# Worst-case substrate resistivity for a pad over silicon

I want the substrate resistivity at which a pad over oxide loses most signal power to the silicon beneath it. The pad drives displacement current through the oxide, and the silicon carries that current partly as conduction, which dissipates, and partly as displacement, which does not. I hold frequency and geometry fixed and vary the resistivity alone.

## Premises and conventions

- Phasors carry the factor $e^{j\omega t}$ with $\omega>0$. Amplitudes are peak values, so a conductance $G$ under a voltage $V$ dissipates $\tfrac12 G|V|^2$.
- The fields are quasi-static: $\mathbf E=-\nabla\varphi$, with no magnetically induced electric field.
- The oxide is lossless. All flux from the pad ends on the patch of silicon surface below it, and I treat this patch as an equipotential at voltage $V_s$. The capacitance from pad to patch is $C_{ox}$.
- The silicon is homogeneous, with resistivity $\rho$ and real permittivity $\varepsilon$. A grounded contact closes the path. Over the rest of the silicon surface the normal field is zero.
- Changing $\rho$ leaves $\varepsilon$, $C_{ox}$ and the geometry unchanged.

## Step 1: the substrate as a parallel RC

In the silicon the total current density, conduction plus displacement, is

$$\mathbf J_t=\left(\frac1\rho+j\omega\varepsilon\right)\mathbf E .$$

Charge conservation together with Gauss's law gives $\nabla\cdot\mathbf J_t=0$. The bracket is uniform and nonzero, so $\nabla^2\varphi=0$.

I write $\varphi=V_s u$. Then $u$ obeys Laplace's equation with $u=1$ on the patch, $u=0$ on the grounded contact and zero normal derivative elsewhere. None of these conditions contains $\rho$, $\varepsilon$ or $\omega$, so $u$ is a real function fixed by geometry. With $n$ pointing from the patch into the silicon, the current entering the silicon is

$$I_s=\left(\frac1\rho+j\omega\varepsilon\right)\kappa V_s,\qquad \kappa=-\int_{\text{patch}}\frac{\partial u}{\partial n}\,dA .$$

Green's first identity, with the boundary values above, turns this into $\kappa=\int|\nabla u|^2\,dV$ over the silicon. Hence $\kappa$ is a positive length. The substrate admittance is therefore a conductance $g$ in parallel with a capacitance $C_s$:

$$g=\frac1R=\frac{\kappa}{\rho},\qquad C_s=\varepsilon\kappa,\qquad RC_s=\rho\varepsilon .$$

The last relation lets me convert a worst-case resistance into a worst-case resistivity. Since neither $\varepsilon$ nor $\kappa$ depends on $\rho$, the capacitance $C_s=\varepsilon\kappa$ stays fixed while $\rho$ varies.

## Step 2: the conductance seen at the pad

The oxide capacitor is in series with the substrate. I abbreviate $C_t=C_{ox}+C_s$. The pad admittance is the product of the two branch admittances divided by their sum:

$$Y=\frac{j\omega C_{ox}\,(g+j\omega C_s)}{g+j\omega C_t}.$$

I multiply numerator and denominator by $g-j\omega C_t$. The product of the two substrate factors is

$$(g+j\omega C_s)(g-j\omega C_t)=g^2+\omega^2C_sC_t-j\omega g\,(C_t-C_s),$$

and $C_t-C_s=C_{ox}$. Multiplication by $j\omega C_{ox}$ turns the imaginary term into a real one with a positive sign. So $Y=G+jB$ with

$$G=\frac{\omega^2C_{ox}^2\,g}{g^2+\omega^2C_t^2},\qquad
B=\omega C_{ox}\,\frac{g^2+\omega^2C_sC_t}{g^2+\omega^2C_t^2}.$$

I check $G$ through the dissipated power. The capacitive divider with its resistive load gives

$$\frac{V_s}{V}=\frac{j\omega C_{ox}}{g+j\omega C_t}.$$

The resistor dissipates $\tfrac12 g|V_s|^2$. Setting this equal to $\tfrac12G|V|^2$ gives $G=g|V_s/V|^2$, which is the same expression.

## Step 3: the maximum

For small $g$ the numerator makes $G$ vanish. For large $g$ the denominator does, since it grows as $g^2$. To locate the maximum between these limits I differentiate:

$$\frac{\partial G}{\partial g}=\omega^2C_{ox}^2\,\frac{\omega^2C_t^2-g^2}{(g^2+\omega^2C_t^2)^2}.$$

The derivative is positive for $g<\omega C_t$ and negative for $g>\omega C_t$. The one stationary point on $g>0$ is therefore the global maximum:

$$g=\omega C_t,\qquad R^*=\frac{1}{\omega(C_{ox}+C_s)},\qquad
G_{max}=\frac{\omega C_{ox}^2}{2(C_{ox}+C_s)} .$$

Completing a square confirms this without calculus:

$$G_{max}-G=G_{max}\,\frac{(g-\omega C_t)^2}{g^2+\omega^2C_t^2}\ \ge 0 ,$$

with equality at $g=\omega C_t$ alone.

## Step 4: from resistance to resistivity

From $RC_s=\rho\varepsilon$ I get $\rho^*=R^*C_s/\varepsilon$, that is

$$\boxed{\;\rho^*=\frac{1}{\omega\varepsilon}\,\frac{C_s}{C_{ox}+C_s}\;}$$

The first factor is the resistivity at which conduction and displacement currents in the silicon have equal magnitude. The second factor is below one, so the worst case lies at a lower resistivity. There the ratio of conduction to displacement current is

$$\frac{1}{\omega\varepsilon\rho^*}=1+\frac{C_{ox}}{C_s}.$$

The oxide capacitance enters because the resistor sees $C_{ox}$ and $C_s$ in parallel when the pad is driven by a fixed voltage.

With $x=\rho/\rho^*$ I have $g=\omega C_t/x$, and the conductance takes the form

$$\frac{G}{G_{max}}=\frac{2}{x+1/x}.$$

It is unchanged under $x\to1/x$: a substrate too conductive by some factor and one too resistive by the same factor give equal pad conductance. Half the maximum requires $x+1/x=4$, or $x^2-4x+1=0$, so

$$x=2\pm\sqrt3 .$$

Outside this interval the conductance is below half its worst value.

## Step 5: what changes with frequency

The maximum is one over resistivity at fixed frequency. At fixed resistivity I divide numerator and denominator of $G$ by $\omega^2$:

$$G=\frac{g\,C_{ox}^2}{g^2/\omega^2+C_t^2}.$$

This rises monotonically with $\omega$ towards $gC_{ox}^2/C_t^2$, so there is no worst frequency at finite $\omega$. If a substrate has $\rho=\rho^*$ at some frequency, then $g=\omega C_t$ there, and $G$ has reached half of its high-frequency limit. When I raise the design frequency, $\rho^*$ falls as $1/\omega$ while $G_{max}$ grows as $\omega$.

## Step 6: the effect on a signal source

So far the loss refers to a fixed pad voltage. I now connect a source with Norton current $I_0$ and real internal conductance $G_0$. Without the pad its available power is $|I_0|^2/(8G_0)$, by the maximum-power theorem for a linear source with positive internal conductance.

The pad adds $Y=G+jB$ in parallel. The Norton current stays $I_0$ and the internal admittance becomes $G_0+G+jB$. A conjugate-matched load cancels $B$, and the available power becomes $|I_0|^2/[8(G_0+G)]$. The reduction in decibels is

$$L=10\log_{10}\!\left(1+\frac{G}{G_0}\right).$$

It increases with $G$ and does not contain $B$. The same $\rho^*$ therefore gives the largest loss of available power, even though $B$ also varies with $\rho$.

To find the susceptance which the matched load has to cancel at the worst case, I insert $g=\omega C_t$ into $B$:

$$\frac{B^*}{\omega}=\frac{C_{ox}(C_{ox}+2C_s)}{2(C_{ox}+C_s)} .$$

This is the mean of $C_{ox}$, the pad capacitance for $\rho\to0$, and $C_{ox}C_s/C_t$, its value for $\rho\to\infty$.

## Numerical illustration: a probe pad on a SiGe BiCMOS wafer

I take a signal pad at 60 GHz, fed from a source of 50 Ω, so $G_0=1/(50\ \Omega)$. The model pad has an assumed oxide capacitance $C_{ox}=15$ fF and an assumed substrate capacitance $C_s=10$ fF. For the silicon below the oxide stack I assume a relative permittivity of 11.7. All results below belong to this model.

The geometric length is $\kappa=C_s/\varepsilon=96.5$ μm. The resistivity for equal conduction and displacement currents in the silicon is

$$\frac{1}{\omega\varepsilon}=2.56\ \Omega\,\text{cm}.$$

The capacitance ratio $C_s/(C_{ox}+C_s)=0.400$ reduces it to the worst case:

$$\rho^*=1.02\ \Omega\,\text{cm},\qquad R^*=106\ \Omega,\qquad G_{max}=1.70\ \text{mS}.$$

The pad capacitance at this point is $B^*/\omega=10.5$ fF. For comparison I keep both capacitances and put in three other resistivities, using $R=\rho/\kappa$, the form of $G$ in $x$, and $L$:

| $\rho$ (Ω cm) | $R$ (Ω) | $G$ (mS) | $L$ (dB) |
|---|---|---|---|
| 0.1 | 10.4 | 0.328 | 0.0707 |
| 1.02 (worst case) | 106 | 1.70 | 0.354 |
| 10 | 1040 | 0.344 | 0.0740 |
| 100 | 1.04 × 10⁴ | 0.0347 | 0.00754 |

The half-maximum interval runs from 0.274 to 3.82 Ω cm. The three comparison resistivities lie outside it. For this pad the worst substrate costs 0.354 dB of available power, and moving from there to 10 Ω cm lowers the cost to 0.0740 dB.

The pad conductance $G$ is plotted against the substrate resistivity $\rho$ at 60 GHz, with $C_{ox}=15$ fF and $C_s=10$ fF held fixed. On the logarithmic resistivity axis the curve is symmetric about its maximum at $\rho^*$. It crosses the horizontal line $G_{max}/2$ at the two ends of the half-maximum interval.

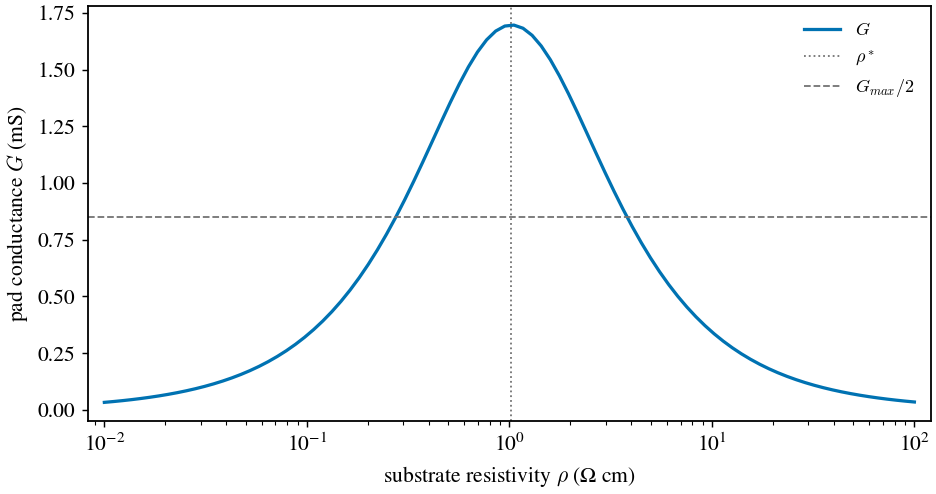

